# Robust density fitting in the Coulomb metric, with charged auxiliary functions on a lattice

## Conventions and claim

I use Hartree atomic units and real orbitals with the periodicity of a cell of volume $\Omega$ (the $\Gamma$ point). For a real periodic function $f$ I write $f_{\mathbf G}=\int_\Omega f\,e^{-i\mathbf G\cdot\mathbf r}\,d^3r$, with $\mathbf G$ a reciprocal lattice vector, and call $q_f=f_{\mathbf 0}$ its charge. The Coulomb form per cell is

$$(f|g)=\frac{4\pi}{\Omega}\sum_{\mathbf G\ne\mathbf 0}\frac{f_{\mathbf G}^*\,g_{\mathbf G}}{G^2}.\tag{1}$$

Omitting $\mathbf G=\mathbf 0$ gives each function a uniform compensating background, so charged functions are admitted. The form is real, symmetric and bilinear, and $(f|f)\ge0$, with equality if and only if $f$ is constant. I require $(f|f)$ to be finite for every function used.

I abbreviate orbital pairs as $\mu=pq$ and $\nu=rs$, with pair densities $\rho_\mu=\phi_p\phi_q$, so that $(pq|rs)=(\rho_\mu|\rho_\nu)$. There are $M$ real auxiliary functions $\chi_P$, with charges $n_P$, and I define

$$J_{PQ}=(\chi_P|\chi_Q),\qquad (\mathbf v_\mu)_P=(\chi_P|\rho_\mu).$$

I require that no nontrivial combination of the $\chi_P$ be constant, which makes $J$ positive definite. Coefficients $\mathbf c_\mu$ define a fitted density $\bar\rho_\mu=\sum_Pc_\mu^P\chi_P$ and a residual $d_\mu=\rho_\mu-\bar\rho_\mu$.

The claim is that minimising $(d_\mu|d_\mu)$ gives

$$(pq|rs)_{\rm fit}\equiv(\bar\rho_\mu|\bar\rho_\nu)=\sum_{PQ}(pq|P)\,[J^{-1}]_{PQ}\,(Q|rs),\tag{2}$$

where $P$ stands for $\chi_P$, and that the error obeys

$$E_{\mu\nu}\equiv(pq|rs)-(pq|rs)_{\rm fit}=(d_\mu|d_\nu),\tag{3}$$

$$E_{\mu\mu}\ge0,\qquad |E_{\mu\nu}|\le\sqrt{E_{\mu\mu}E_{\nu\nu}}.\tag{4}$$

## Route 1: minimisation and orthogonality

For trial coefficients $\mathbf x$, the self-repulsion of the residual is

$$W(\mathbf x)=(\rho_\mu|\rho_\mu)-2\,\mathbf x^T\mathbf v_\mu+\mathbf x^TJ\mathbf x.$$

Its gradient $2(J\mathbf x-\mathbf v_\mu)$ vanishes at

$$\mathbf c_\mu=J^{-1}\mathbf v_\mu.\tag{5}$$

The Hessian $2J$ is positive definite, so this is the unique minimum. Substitution gives

$$(\bar\rho_\mu|\bar\rho_\nu)=\mathbf c_\mu^TJ\mathbf c_\nu=\mathbf v_\mu^TJ^{-1}\mathbf v_\nu,$$

which is (2).

I now read the stationarity condition as an orthogonality:

$$(\chi_P|d_\mu)=(\mathbf v_\mu-J\mathbf c_\mu)_P=0\quad\text{for every }P.$$

Each residual is therefore orthogonal to every fitted density, including those of other pairs. Inserting $\rho=\bar\rho+d$ on both sides of the integral gives

$$(\rho_\mu|\rho_\nu)=(\bar\rho_\mu|\bar\rho_\nu)+(d_\mu|\bar\rho_\nu)+(\bar\rho_\mu|d_\nu)+(d_\mu|d_\nu).\tag{6}$$

The two middle terms vanish, which leaves (3).

Positivity of (1) gives $E_{\mu\mu}\ge0$. It also gives, for every real $\lambda$,

$$0\le(d_\mu+\lambda d_\nu|d_\mu+\lambda d_\nu)=E_{\mu\mu}+2\lambda E_{\mu\nu}+\lambda^2E_{\nu\nu}.$$

If $E_{\nu\nu}>0$, I choose $\lambda=-E_{\mu\nu}/E_{\nu\nu}$ and obtain the bound in (4). If $E_{\nu\nu}=0$, the expression is linear in $\lambda$ and cannot stay non-negative unless $E_{\mu\nu}=0$, so the bound holds again.

## Route 2: conditioning a Gaussian random potential

Here I start without a minimisation. I represent the Coulomb integrals as covariances and ask what the auxiliary functions determine about a pair density.

I pick one vector from each pair $\pm\mathbf G\ne\mathbf 0$, mark the sum over these with a prime, and attach to each two independent standard normal variables $\xi_{\mathbf G}$ and $\eta_{\mathbf G}$. The coupling of a density $f$ to this random potential is

$$X_f={\sum_{\mathbf G}}'\sqrt{\frac{8\pi}{\Omega G^2}}\,\big(\xi_{\mathbf G}\operatorname{Re}f_{\mathbf G}+\eta_{\mathbf G}\operatorname{Im}f_{\mathbf G}\big).$$

The series converges in mean square because $(f|f)$ is finite. The variable $X_f$ is linear in $f$ and Gaussian with zero mean. Since $f_{-\mathbf G}=f_{\mathbf G}^*$,

$$\langle X_fX_g\rangle=(f|g),\qquad\langle e^{iX_f}\rangle=e^{-(f|f)/2}.\tag{7}$$

Let $Y_P=X_{\chi_P}$ and $(\mathbf v_f)_P=(\chi_P|f)$. I fix $\mathbf Y=\mathbf y$ with a delta function, write that as a Fourier integral over $\mathbf t$, and apply (7) to $f+\sum_Pt_P\chi_P$:

$$\big\langle e^{iX_f}\delta(\mathbf Y-\mathbf y)\big\rangle=e^{-(f|f)/2}\int\frac{d^Mt}{(2\pi)^M}\exp\!\Big[-\tfrac12\mathbf t^TJ\mathbf t-\mathbf t^T(\mathbf v_f+i\mathbf y)\Big].$$

The Gaussian integral equals

$$\frac{\exp\!\big[\tfrac12(\mathbf v_f+i\mathbf y)^TJ^{-1}(\mathbf v_f+i\mathbf y)\big]}{\sqrt{(2\pi)^M\det J}}.$$

At $f=0$ this is the probability density of $\mathbf Y$. Dividing by that density gives the conditional characteristic function

$$\big\langle e^{iX_f}\big\rangle_{\mathbf y}=\exp\!\Big\{i\,\mathbf v_f^TJ^{-1}\mathbf y-\tfrac12\big[(f|f)-\mathbf v_f^TJ^{-1}\mathbf v_f\big]\Big\}.\tag{8}$$

I take $f$ to be an arbitrary linear combination of pair densities and read off the first two cumulants, writing $X_\mu$ for $X_{\rho_\mu}$.

The conditional mean of $X_\mu$ is $\mathbf v_\mu^TJ^{-1}\mathbf Y$. By linearity it is the variable $X_{\bar\rho_\mu}$ of a density with coefficients $J^{-1}\mathbf v_\mu$, and in this route that density defines the fit. Because $\langle\mathbf Y\mathbf Y^T\rangle=J$, the covariance of two conditional means is $\mathbf v_\mu^TJ^{-1}\mathbf v_\nu$, which is (2).

The conditional covariance is

$$\operatorname{Cov}_{\mathbf y}(X_\mu,X_\nu)=(\rho_\mu|\rho_\nu)-\mathbf v_\mu^TJ^{-1}\mathbf v_\nu=E_{\mu\nu}.$$

It does not depend on $\mathbf y$, so it equals its own average over $\mathbf y$. The deviation of $X_\mu$ from its conditional mean is $X_{d_\mu}$, so that average is $\langle X_{d_\mu}X_{d_\nu}\rangle=(d_\mu|d_\nu)$. This is (3). A covariance matrix is positive semidefinite, so its diagonal entries and its $2\times2$ principal minors are non-negative, which is (4).

The minimum property now comes out as a consequence. For any $\mathbf x$, the conditional mean square of $X_\mu-\mathbf x^T\mathbf Y$ is the conditional variance plus the square of the conditional mean. Averaging over $\mathbf y$ and using (7) gives

$$W(\mathbf x)=E_{\mu\mu}+(\mathbf x-\mathbf c_\mu)^TJ(\mathbf x-\mathbf c_\mu).$$

The conditional mean is thus the fit that minimises the Coulomb self-repulsion of the residual.

## Other metrics and the Dunlap form

Suppose another metric produces coefficients $\tilde{\mathbf c}_\mu=\mathbf c_\mu+\mathbf u_\mu$, with fitted density $\tilde\rho_\mu$ and residual $\tilde d_\mu$. Then $(\chi_P|\tilde d_\mu)=-(J\mathbf u_\mu)_P$, so the orthogonality is lost whenever $\mathbf u_\mu\ne\mathbf 0$. The expansion (6) holds for any coefficients, and the plain approximation $(\tilde\rho_\mu|\tilde\rho_\nu)$ has the error

$$E^{\rm plain}_{\mu\nu}=(\tilde d_\mu|\tilde d_\nu)-\mathbf u_\mu^TJ\tilde{\mathbf c}_\nu-\tilde{\mathbf c}_\mu^TJ\mathbf u_\nu.\tag{9}$$

The last two terms are $(\tilde d_\mu|\tilde\rho_\nu)$ and $(\tilde\rho_\mu|\tilde d_\nu)$, each linear in a residual. Adding them to the approximation gives the Dunlap form,

$$(pq|rs)_{\rm D}=(\tilde\rho_\mu|\rho_\nu)+(\rho_\mu|\tilde\rho_\nu)-(\tilde\rho_\mu|\tilde\rho_\nu),$$

whose error is

$$E^{\rm D}_{\mu\nu}=(\tilde d_\mu|\tilde d_\nu)=E_{\mu\nu}+\mathbf u_\mu^TJ\mathbf u_\nu.\tag{10}$$

I call an approximation robust when its error is bilinear in the residuals. The Dunlap form is robust for any coefficients, and its diagonal error is at least that of the Coulomb fit. At $\mathbf u=\mathbf 0$ its three terms are equal in magnitude and it reduces to (2).

## The charge of the fit

The form (1) does not see the charge of a residual, so the fit can leave a charge defect $\Delta_\mu=q_\mu-\mathbf n^T\mathbf c_\mu$, where $q_\mu$ is the charge of $\rho_\mu$.

A screened kernel $4\pi/(G^2+\kappa^2)$ would have a $\mathbf G=\mathbf 0$ term $w\,q_fq_g$, with $w=4\pi/(\Omega\kappa^2)$. I add this term to the fitting metric and keep (1) for the integrals. The quantity to minimise becomes $E_{\mu\mu}+\mathbf u^TJ\mathbf u+w(\Delta_\mu-\mathbf n^T\mathbf u)^2$. For $\mathbf n\ne\mathbf 0$ I set $\sigma=\mathbf n^TJ^{-1}\mathbf n>0$ and find

$$\mathbf u_\mu=\frac{w\Delta_\mu}{1+w\sigma}\,J^{-1}\mathbf n\;\longrightarrow\;\frac{\Delta_\mu}{\sigma}\,J^{-1}\mathbf n\qquad(w\to\infty).$$

In the limit, $\mathbf n^T\tilde{\mathbf c}_\mu=q_\mu$: the divergent term acts as a charge constraint. Equations (9) and (10) become

$$E^{\rm D}_{\mu\nu}=E_{\mu\nu}+\frac{\Delta_\mu\Delta_\nu}{\sigma},\qquad E^{\rm plain}_{\mu\nu}=E^{\rm D}_{\mu\nu}-\frac{\Delta_\mu q_\nu+q_\mu\Delta_\nu}{\sigma}.\tag{11}$$

The constrained fit thus has a linear error term, which vanishes when both densities are neutral. For orbitals orthonormal in the cell, this covers all integrals with $p\ne q$ and $r\ne s$.

## A model on the LiF lattice

I take the rock-salt lattice of LiF with $a$ = 4.028 Å, a compiled room-temperature value listed in *Compression behavior of lithium fluoride* (NSF PAR). The primitive cell has $\Omega=a^3/4$ = 110 bohr³, with F at the origin and Li at $(a/2,0,0)$. The reciprocal vectors are $\mathbf G=(2\pi/a)(h,k,l)$, with indices all even or all odd.

Each function is a periodic sum of unit-charge Gaussians proportional to $e^{-\zeta r^2}$. Its Fourier coefficient is $e^{-G^2/4\zeta}$ on the F site and $(-1)^he^{-G^2/4\zeta}$ on the Li site. Two such functions stand in for pair densities, with assumed exponents of 0.8 bohr⁻² for $\rho_{\rm F}$ and 1.4 bohr⁻² for $\rho_{\rm Li}$. Each site carries two auxiliary functions, with assumed exponents of 0.5 and 2.0 bohr⁻². The numbers below belong to this model.

I sum over $|h|,|k|,|l|\le9$. The truncated form is still symmetric and positive semidefinite, and the smallest eigenvalue of $J$ is 0.00734 hartree, so both derivations apply. For comparison I also fit in the overlap metric $\int_\Omega fg\,d^3r$ and with the charge constraint. Each error is the unfitted integral minus its approximation.

| Quantity per cell | F, F | F, Li | Li, Li |
|---|---|---|---|
| Unfitted integral (eV) | 4.97 | −2.38 | 10.4 |
| Error, Coulomb metric (meV) | 9.27 | 3.15 | 21.2 |
| Error, overlap metric, plain (meV) | 312 | 405 | 486 |
| Error, overlap metric, Dunlap (meV) | 33.5 | 24.5 | 43.4 |
| Error, charge constraint, plain (meV) | 177 | 161 | 168 |
| Error, charge constraint, Dunlap (meV) | 36.5 | 27.4 | 42.8 |

The off-diagonal Coulomb error lies within its Schwarz bound of 14.0 meV. On the diagonal both Dunlap errors exceed the Coulomb error, in agreement with (10).

The unconstrained Coulomb fit leaves charge defects $\Delta_{\rm F}$ = −0.386 and $\Delta_{\rm Li}$ = −0.344, so it is robust without conserving charge. For the neutral difference $\rho_{\rm F}-\rho_{\rm Li}$, the plain and Dunlap forms of the constrained fit have the same self-repulsion error, 24.5 meV, as (11) requires.

The weight $w\sigma$ of the charge term carries the fit from the Coulomb metric to the charge constraint, and I plot against it the amount by which the F, F error exceeds its Coulomb value of 9.27 meV, with the lattice and all exponents fixed. At small $w\sigma$ the excess is linear in the weight for the plain form but quadratic for the Dunlap form, as (9) and (10) imply. At large $w\sigma$ it levels off at the values of the constrained fit, 168 meV for the plain form and 27.2 meV for the Dunlap form.

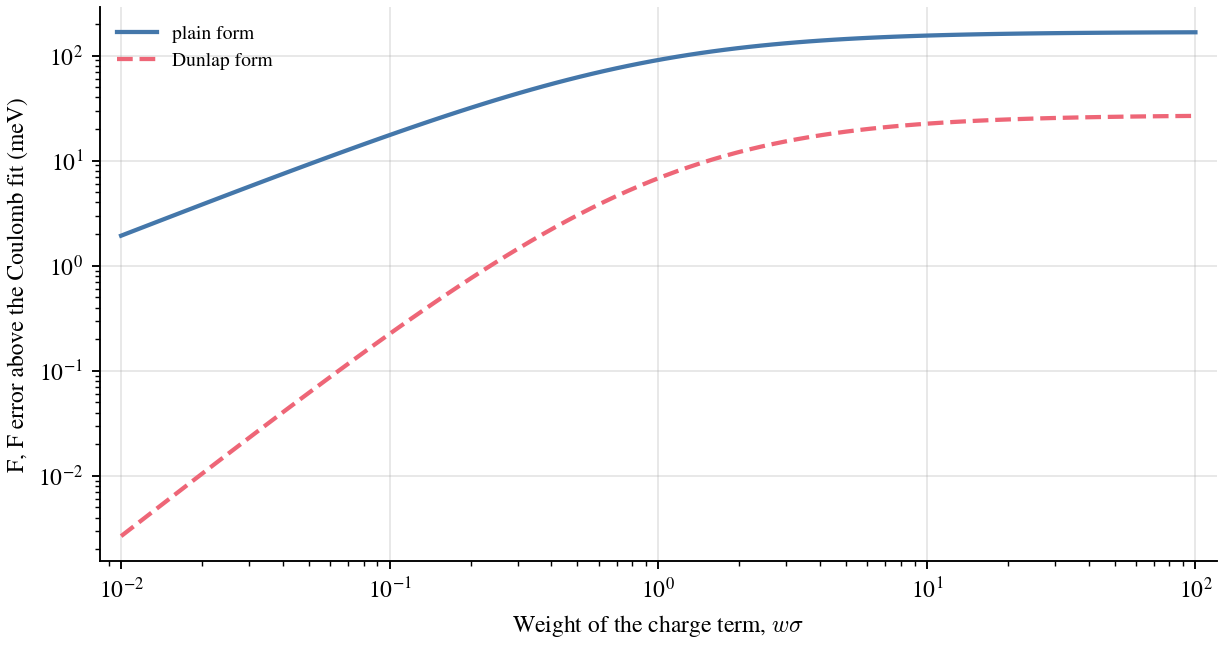

## What each route assumes

**Both routes** use real functions of finite Coulomb norm, an invertible $J$, and one and the same form for $J$, for $\mathbf v_\mu$ and for the integral being approximated. On the lattice this includes the same treatment of $\mathbf G=\mathbf 0$ in all three. Neither route assumes that the auxiliary set is complete or that its members are neutral.

**Route 1** assumes that the coefficients vary freely, since the vanishing of the whole gradient supplies the orthogonality. Equations (2) and (3) then follow from symmetry, bilinearity and stationarity, so they also hold at the stationary point of an indefinite form with invertible $J$. Positivity enters separately, to make that point a minimum and to prove (4).

**Route 2** assumes positivity from the first step, because the square roots in $X_f$ need non-negative Fourier weights and the integral over $\mathbf t$ needs a positive definite $J$. The Gaussian distribution is my construction and places no condition on the electronic state. It makes the conditional mean linear in $\mathbf Y$ and the conditional covariance independent of $\mathbf y$. The linear expansion in auxiliary functions and the minimum principle, which are premises of Route 1, are results of Route 2.